# Flat-band capacitance of an MOS capacitor

**Result.** For an n-type semiconductor under an insulator of capacitance $C_{ox}$ per area,

$$C_{FB}=\frac{1}{\dfrac{1}{C_{ox}}+\dfrac{L_D}{\varepsilon_s}},\qquad L_D=\sqrt{\frac{\varepsilon_s kT}{q^2N}},$$

with $N=n_0+p_0$ if the minority carriers follow the signal, and $N=n_0$ if they do not.

## 1. Premises and conventions

Geometry and signs:

- The problem is one-dimensional. The semiconductor fills $x>0$, with the insulator interface at $x=0$.
- $q>0$ is the elementary charge. All charges and capacitances are per unit area.
- $\psi(x)$ is the electrostatic potential relative to the neutral bulk, so $\psi\to0$ and $\psi'\to0$ for $x\to\infty$. A prime on $\psi$ or $u$ means $d/dx$.
- $u=q\psi/kT$ is the reduced potential. The subscript $s$ on $\psi$ and $u$ marks the value at $x=0$.
- Flat band means $\psi=0$ throughout the semiconductor.

Physics:

1. Doping is uniform. The donors are ionised, with density $N_D$ independent of $\psi$.
2. Carriers are nondegenerate and obey Boltzmann statistics.
3. No current crosses the insulator, and the signal is slow enough for the electrons to stay in equilibrium with the bulk. Hence $n=n_0e^{u}$.
4. The holes behave in one of two ways:
   - *following*, $s=1$: they share the equilibrium, so $p=p_0e^{-u}$;
   - *frozen*, $s=0$: their density keeps its flat-band value $p_0$ at every $x$ while the potential changes.
5. The permittivities $\varepsilon_s$ and $\varepsilon_{ox}$ are constants. The insulator has thickness $t_{ox}$ and contains no volume charge.
6. Interface charge $Q_f$ does not change with bias or signal. It includes the bound sheet charge of any constant polarization. No interface trap exchanges charge.

## 2. Space charge

Neutrality of the bulk requires

$$N_D+p_0-n_0=0 .$$

The charge density $\rho=q(p-n+N_D)$ therefore becomes, in both cases of premise 4,

$$\rho=-q\left[n_0(e^{u}-1)-s\,p_0(e^{-u}-1)\right].$$

For $s=0$ the holes contribute the constant $p_0$, which neutrality cancels.

Define the density that responds to the potential, and the electron share of it:

$$N=n_0+s\,p_0,\qquad f=\frac{n_0}{N},\qquad 1-f=\frac{s\,p_0}{N}.$$

Define also the function

$$G(u)=f\,(e^{u}-1-u)+(1-f)(e^{-u}-1+u).$$

Its derivative is

$$\frac{dG}{du}=f\,(e^{u}-1)-(1-f)(e^{-u}-1),$$

so that $\rho=-qN\,dG/du$.

## 3. Poisson equation and its first integral

Insert $\rho$ in $\psi''=-\rho/\varepsilon_s$ and multiply by $q/kT$:

$$u''=\frac{q^2N}{\varepsilon_s kT}\,\frac{dG}{du}=\frac{1}{L_D^2}\,\frac{dG}{du}.$$

This fixes the convention for $L_D$: there is no factor 2 under the root beyond what $N$ contains. In intrinsic material with following holes, $N=2n_i$, where $n_i$ is the intrinsic density.

Multiply both sides by $2u'$. Each side is then a total derivative:

$$\frac{d}{dx}(u')^2=\frac{2}{L_D^2}\,\frac{d}{dx}G(u(x)).$$

Integrate from $x$ to infinity. There $u'=0$, $u=0$ and $G(0)=0$, so

$$(u')^2=\frac{2G(u)}{L_D^2}.$$

**Sign of the root.** The second derivative is

$$\frac{d^2G}{du^2}=f e^{u}+(1-f)e^{-u}>0 .$$

Together with $G=0$ and $dG/du=0$ at $u=0$, this gives $G>0$ for every $u\neq0$. If $u$ reached zero at a finite $x$, then $u'$ would vanish there too, and uniqueness of the solution would force $u\equiv0$. A nonzero $u$ thus keeps its sign, and its slope never vanishes. Since $u$ must decay to zero, the slope has the opposite sign:

$$u'=-\operatorname{sgn}(u)\,\frac{\sqrt{2G(u)}}{L_D}.$$

## 4. Charge and capacitance of the semiconductor

Integrate the Poisson equation over the semiconductor:

$$Q_s=\int_0^\infty\rho\,dx=-\varepsilon_s\int_0^\infty\psi''\,dx=\varepsilon_s\,\psi'(0).$$

With $\psi'=(kT/q)u'$,

$$Q_s=-\operatorname{sgn}(u_s)\,\frac{\varepsilon_s}{L_D}\,\frac{kT}{q}\sqrt{2G(u_s)}
=-\operatorname{sgn}(u_s)\sqrt{2\varepsilon_s kT\,N\,G(u_s)} .$$

A positive surface potential attracts electrons, and $Q_s$ is negative, as it should be.

Define $C_s=-dQ_s/d\psi_s$. Since $d/d\psi_s=(q/kT)\,d/du_s$,

$$C_s=\operatorname{sgn}(u_s)\,\frac{\varepsilon_s}{L_D}\,\frac{1}{\sqrt{2G}}\frac{dG}{du}\bigg|_{u_s}.$$

At $u_s=0$ this reads $0/0$, so the limit has to be taken.

## 5. The flat-band limit

Expand the exponentials in $G$. The constant and linear terms cancel. With $a=2f-1$,

$$G=\frac{u^2}{2}+\frac{a u^3}{6}+O(u^4),\qquad \frac{dG}{du}=u+\frac{a u^2}{2}+O(u^3).$$

The root is therefore

$$\operatorname{sgn}(u)\sqrt{2G}=u\sqrt{1+\frac{a u}{3}+O(u^2)}=u\left(1+\frac{a u}{6}+O(u^2)\right).$$

The sign function has disappeared, so $Q_s$ is smooth through flat band. Divide the two expansions:

$$C_s=\frac{\varepsilon_s}{L_D}\,\frac{1+a u_s/2+\dots}{1+a u_s/6+\dots}
=\frac{\varepsilon_s}{L_D}\left(1+\frac{a u_s}{3}+O(u_s^2)\right).$$

Hence

$$C_{s0}\equiv\lim_{u_s\to0}C_s=\frac{\varepsilon_s}{L_D}.$$

The share $f$ drops out of the limit. The hole response enters through $N$ alone.

**Check on a solvable case.** Take $n_0=p_0$ with following holes. Then $f=1/2$, $G=\cosh u-1$, and

$$u(x)=4\,\operatorname{artanh}\!\left(g\,e^{-x/L_D}\right),\qquad g=\tanh\frac{u_s}{4},$$

satisfies $u''=\sinh u/L_D^2$ and the first integral. Here $\operatorname{sgn}(u)\sqrt{2G}=2\sinh(u/2)$, so $C_s=(\varepsilon_s/L_D)\cosh(u_s/2)$. This tends to $\varepsilon_s/L_D$, in agreement with the general limit.

## 6. Second route: linear screening

The same limit follows without the first integral. For a small potential, $dG/du\to u$, and the Poisson equation becomes

$$\psi''=\frac{\psi}{L_D^2}.$$

The solution that decays into the bulk is $\psi=\psi_s e^{-x/L_D}$. Its charge density is $\rho=-\varepsilon_s\psi/L_D^2$, so

$$Q_s=-\frac{\varepsilon_s\psi_s}{L_D^2}\int_0^\infty e^{-x/L_D}dx=-\frac{\varepsilon_s}{L_D}\psi_s .$$

Again $C_{s0}=\varepsilon_s/L_D$. The mean depth of this charge is

$$\frac{\int_0^\infty x\,e^{-x/L_D}dx}{\int_0^\infty e^{-x/L_D}dx}=L_D .$$

The semiconductor thus acts as a parallel-plate capacitor whose second plate lies at the mean depth of the induced charge.

## 7. Adding the insulator

Let $Q_G$ be the gate charge. Gauss's law gives the uniform insulator field $Q_G/\varepsilon_{ox}$, directed from gate to semiconductor. The voltage across the insulator is

$$V_{ox}=\frac{Q_G}{C_{ox}},\qquad C_{ox}=\frac{\varepsilon_{ox}}{t_{ox}} .$$

Let $\phi_{ms}$ be the constant contact potential difference between gate and bulk. Then

$$V_G=\phi_{ms}+\frac{Q_G}{C_{ox}}+\psi_s,\qquad Q_G+Q_f+Q_s=0 .$$

At flat band $\psi_s=0$ and $Q_s=0$, so $Q_G=-Q_f$ and

$$V_{FB}=\phi_{ms}-\frac{Q_f}{C_{ox}} .$$

For a small change, $\phi_{ms}$ and $Q_f$ are constant, which leaves $dQ_G=-dQ_s=C_s\,d\psi_s$. With $C=dQ_G/dV_G$,

$$\frac1C=\frac{dV_G}{dQ_G}=\frac{1}{C_{ox}}+\frac{1}{C_s}.$$

Fixed charge moves $V_{FB}$ but leaves the capacitance at flat band unchanged. Set $C_s=C_{s0}$:

$$\boxed{\,C_{FB}=\frac{1}{\dfrac{1}{C_{ox}}+\dfrac{L_D}{\varepsilon_s}}=\frac{\varepsilon_{ox}}{t_{ox}+\dfrac{\varepsilon_{ox}}{\varepsilon_s}L_D}\,}$$

The second form says that screening adds the thickness $(\varepsilon_{ox}/\varepsilon_s)L_D$ to the insulator.

## 8. Which carriers enter

- **Holes follow:** $L_D=\sqrt{\varepsilon_s kT/[q^2(n_0+p_0)]}$.
- **Holes frozen:** $L_D=\sqrt{\varepsilon_s kT/(q^2n_0)}$.

The ratio of the two semiconductor capacitances is

$$\frac{C_{s0}(\text{follow})}{C_{s0}(\text{frozen})}=\sqrt{1+\frac{p_0}{n_0}}\le1+\frac{p_0}{2n_0}.$$

In intrinsic material the ratio is $\sqrt2$. For $p_0\ll n_0$ it tends to 1.

For p-type material, reverse the signs of all charges and of the potential. The derivation is unchanged, with $N=p_0+s\,n_0$.

## 9. Two consequences

**Slope at flat band.** From the series formula, $dC=(C/C_s)^2\,dC_s$. From $C\,dV_G=C_s\,d\psi_s$, the surface potential moves by $d\psi_s=(C/C_s)\,dV_G$. Section 5 gives $dC_s/d\psi_s=(q/kT)\,C_{s0}\,a/3$ at flat band. The product is

$$\frac{dC}{dV_G}\bigg|_{FB}=\frac{q}{kT}\,\frac{2f-1}{3}\,\frac{C_{FB}^3}{C_{s0}^2}.$$

For n-type material the slope is positive. A capacitance error $\delta C$ therefore shifts the inferred flat-band voltage, to first order, by $\delta C$ divided by this slope.

**Sensitivity to doping.** At fixed $T$ and $\varepsilon_s$, $C_{s0}\propto\sqrt N$. Then

$$\frac{d\ln C_{FB}}{d\ln N}=\frac{C_{FB}}{C_{s0}}\,\frac{d\ln C_{s0}}{d\ln N}=\frac{C_{FB}}{2C_{s0}} .$$

Since $C_{FB}<C_{s0}$, the exponent is below 1/2.

## 10. Illustration: n-GaN under Al₂O₃

**Data.** The donor density is $N_D=$ 5 × 10¹⁶ cm⁻³, the film thickness 20 nm and the temperature 300 K. The GaN surface is normal to the $c$ axis, so the static dielectric constant along $c$ applies: 10.4 (compiled value, Ioffe Institute). The band gap is 3.44 eV (compiled value, Wing 2021). The Al₂O₃ film is modelled as a uniform insulator with an assumed relative permittivity of 9. The effective densities of states are assumed to be $N_c=$ 2 × 10¹⁸ cm⁻³ and $N_v=$ 2 × 10¹⁹ cm⁻³. The results below belong to this model.

**Carriers.** For nondegenerate bands $n_0p_0=N_cN_v e^{-E_g/kT}$. With neutrality,

$$n_0=\frac{N_D}{2}+\sqrt{\frac{N_D^2}{4}+n_0p_0} .$$

This gives $p_0/n_0=$ 2.6 × 10⁻⁵⁴. By section 8, the choice between following and frozen holes changes $C_{s0}$ by less than half this fraction, so one value of $L_D$ serves both cases.

**Statistics.** For a state with Boltzmann factor $b$, the Fermi occupation is $b/(1+b)$, so Boltzmann statistics overestimates it by the fraction $b$. In the conduction band $b\le n_0/N_c=$ 0.025 at flat band, which supports premise 2 for the electrons.

**Capacitances.**

| Quantity | Formula | Value |
|---|---|---|
| Debye length | $\sqrt{\varepsilon_s kT/(q^2N)}$ | 17.2 nm |
| Semiconductor | $C_{s0}=\varepsilon_s/L_D$ | 0.00534 F/m² |
| Insulator | $C_{ox}=\varepsilon_{ox}/t_{ox}$ | 0.00398 F/m² |
| Added thickness | $(\varepsilon_{ox}/\varepsilon_s)L_D$ | 14.9 nm |
| **Flat band** | $C_{FB}$ | **0.00228 F/m²** |
| Ratio | $C_{FB}/C_{ox}$ | 0.573 |

**Reading the flat-band voltage.** With $f=1$ to the printed accuracy, the slope at flat band is 0.00537 F/(m² V). A capacitance error of 1 percent then shifts the inferred $V_{FB}$ by 4.25 mV. The doping exponent $C_{FB}/(2C_{s0})$ is 0.214.

The donor density $N_D$ is varied in the plot of $C_{FB}/C_{ox}$ for film thicknesses of 5, 20 and 80 nm, with the temperature held at 300 K and the relative permittivities at 10.4 for GaN and 9 for the film. The ratio rises with doping, because the Debye length shrinks. At equal doping it is lower for a thinner film, where the added thickness $(\varepsilon_{ox}/\varepsilon_s)L_D$ weighs more.

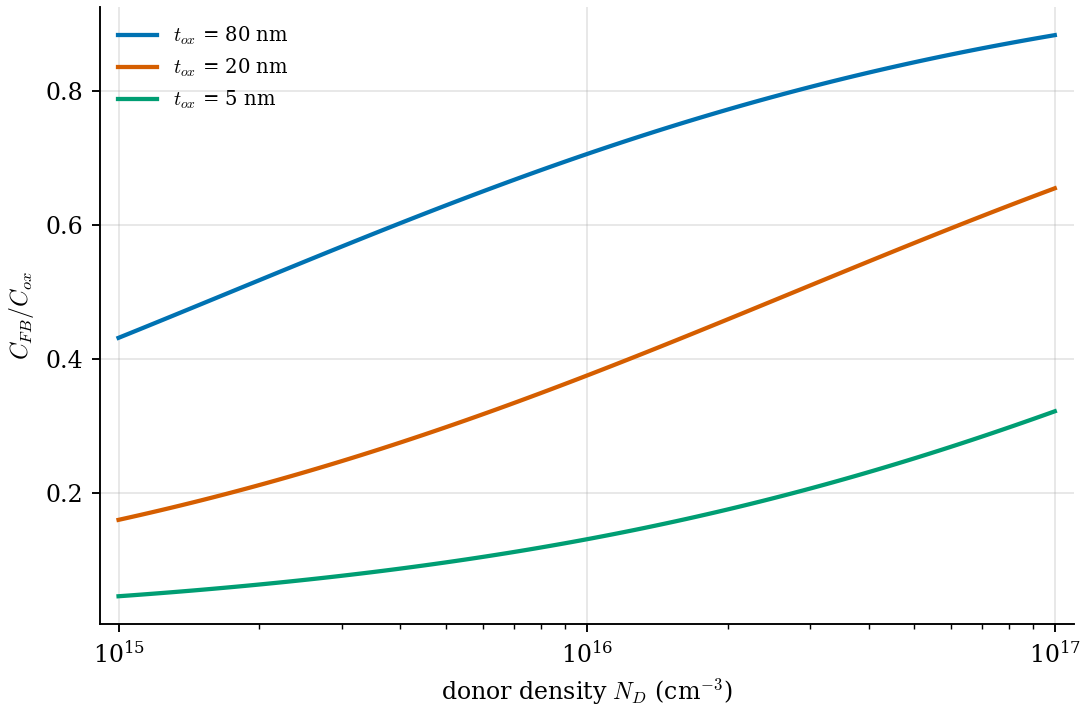

In this model capacitor, the capacitance at flat band is 0.573 of $C_{ox}$.